QUESTION: What arm width gives the least loss in an SP10T switch with a shunt inductor at the antenna node?

I am sizing an SOI SP10T cellular antenna switch for f = 2.7 GHz. The antenna sits at the common node, and the source and load impedances are both Z₀ = 50 Ω. One series arm is on and the other nine are off. The far end of each off arm is grounded through its own shunt branch, so each off arm loads the common node with a capacitance to ground.

My model, with W the transistor width in every series arm:

• on arm: resistance R = r/W, with an assumed r = 8 Ω·mm
• each off arm: capacitance cW to ground, with an assumed c = 0.02 pF/mm
• a shunt inductor L from the common node to ground, chosen afresh for each W so that it resonates with the total off capacitance at f
• an assumed inductor quality factor Q = 20, the same for every L

All other parasitics are left out. Which W minimizes the insertion loss at f, and what is that loss?

ANSWER

The width follows from balancing the on resistance against the loss in the inductor. The cube-root formula of section 2 balances the on resistance against the capacitive mismatch, and your inductor has removed that mismatch. Below are the relation both calculations share, the wrong calculation, and the mended one.

1. Shared relation

Let ω = 2πf, with time dependence exp(jωt). Let N = 10 be the number of throws, and define

  ρ = R/Z₀ = r/(W Z₀)
  b = (N−1) ω c W Z₀
  κ = ρb = (N−1) ω r c

The product κ does not contain W. Here κ = 0.0244.

Let Y be the total shunt admittance at the common node and y = Y Z₀. A source of open-circuit voltage Vs and impedance Z₀ drives the node, whose voltage is V₁. The load voltage is V₂ = V₁/(1+ρ). Current balance at the node, multiplied by Z₀, reads

  Vs − V₁ = y V₁ + V₁/(1+ρ)

With S21 = 2V₂/Vs this becomes

  1/S21 = 1 + (ρ + y + ρy)/2  (1)

The excess loss is 1/|S21|² − 1, and the insertion loss in dB is 10 log₁₀(1/|S21|²).

2. WRONG ATTEMPT (its width and its loss are both false for this circuit)

(A1) The nine off arms put a capacitance (N−1)cW across the common node.

(A2) The normalized shunt admittance in (1) is therefore y = jb.

(A3) Then 1/|S21|² − 1 = ρ + ρ²/4 + b²(1+ρ)²/4. For small b, and ρ of order b², the leading terms are

  ρ + b²/4 = κ/b + b²/4

(A4) Setting the derivative −κ/b² + b/2 to zero gives b³ = 2κ, that is

  ((N−1) ω c W Z₀)³ = 2(N−1) ω r c

(A5) At this point κ/b = b²/2, so the minimum excess loss is

  (3/4) b² = (3/4) [2(N−1) ω r c]^(2/3)

(A6) In numbers: b = 0.366, W = 2.39 mm, excess loss 0.100, insertion loss 0.415 dB.

End of the wrong attempt.

3. The symptom

The answer contains no Q. Replacing the inductor by a better or a worse one, or removing it, would leave both the width and the loss unchanged.

A direct check confirms the fault. Put W = 2.39 mm into the circuit you described, with the inductor tuned for that width. Equation (1) then gives 0.367 dB, which is below the supposed minimum of 0.415 dB. The small-loss expansion is not to blame: the terms dropped in A3 are all positive, so restoring them would raise the attempt's figure and widen the gap.

4. The faulty line

It is A2. The capacitance in A1 is present, but the inductor is connected across the same node. Without its loss, the normalized admittance is

  y = j[b − Z₀/(ωL)]

and the tuning condition ωL = 1/[(N−1) ω c W] makes the bracket zero. The term b²/4 in A3 is the mismatch caused by an uncancelled susceptance, so it has no place here.

Lines A3 to A5 follow correctly from A2. They give the small-loss optimum of the same switch without an inductor.

5. The mended derivation

Represent the inductor's loss by a resistance Rp in parallel with L, with Q = Rp/(ωL). At resonance ωL = Z₀/b, so Rp = Q Z₀/b. What remains of the shunt admittance is real:

  y = Z₀/Rp = b/Q

This replaces A2. Inserting it in (1), with ρ = κ/b, gives

  1/S21 = 1 + (κ/b + b/Q + κ/Q)/2  (2)

The last term in the bracket does not depend on W. The first two have the fixed product κ/Q, so by the inequality of arithmetic and geometric means

  κ/b + b/Q ≥ 2√(κ/Q)

with equality when κ/b = b/Q. Hence the optimum is

  b² = κQ
  W = (1/Z₀) √( Q r / [(N−1) ω c] )

No small-loss expansion was needed for this width. With s = √(κ/Q), the minimum loss is

  1/|S21|² = (1 + s + s²/2)²
  1/|S21|² − 1 = 2s + 2s² + s³ + s⁴/4

To leading order in s, the minimum excess loss is 2√((N−1) ω r c/Q).

As Q → ∞ the optimum width grows without bound and the minimum loss tends to zero. With a lossless, retuned inductor, this model therefore has no optimum at any finite width.

For your model switch:

  b = 0.699
  W = 4.58 mm
  R = 1.75 Ω
  L = 4.22 nH
  insertion loss = 0.304 dB

6. Size of the error

Width: the attempt gives 2.39 mm instead of 4.58 mm. The correct width is 1.91 times the attempted one.

Predicted loss: the attempt gives 0.415 dB instead of 0.304 dB, an overestimate of 0.111 dB.

Cost in the model switch: at the attempted width, with the inductor tuned for it, the loss is 0.367 dB. That is 0.064 dB more than at the correct width.

The loss with the retuned inductor has a shallow minimum at W = 4.58 mm, whereas the attempt's curve turns up already at 2.39 mm and climbs well above it. Both curves show the insertion loss against W at f = 2.7 GHz, with N = 10, Z₀ = 50 Ω, r = 8 Ω·mm and c = 0.02 pF/mm held fixed. The first follows equation (2) with Q = 20, the second the leading terms of A3.

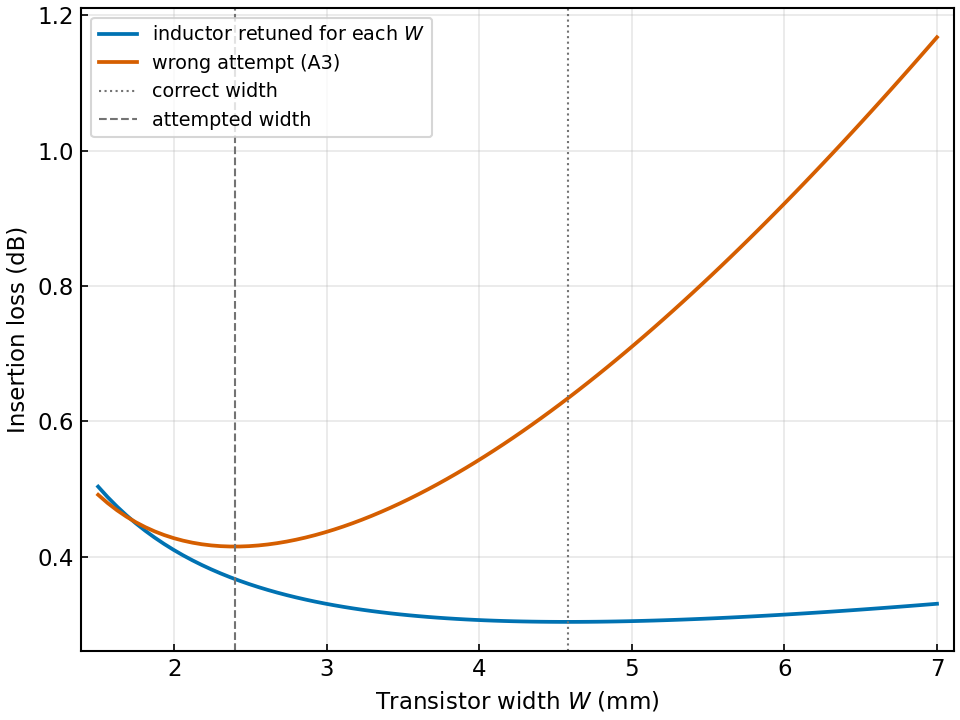

The two terms in (2) show which way to correct the design. At the attempted width the on arm contributes κ/b = 0.0668, while the inductor contributes b/Q = 0.0183. The on-arm term is the larger, so widening the arms lowers the loss until the two are equal, at 0.0349 each.

So use W = 4.58 mm with L = 4.22 nH. These values belong to the assumed r, c and Q; for other values, insert them in the formulas of section 5.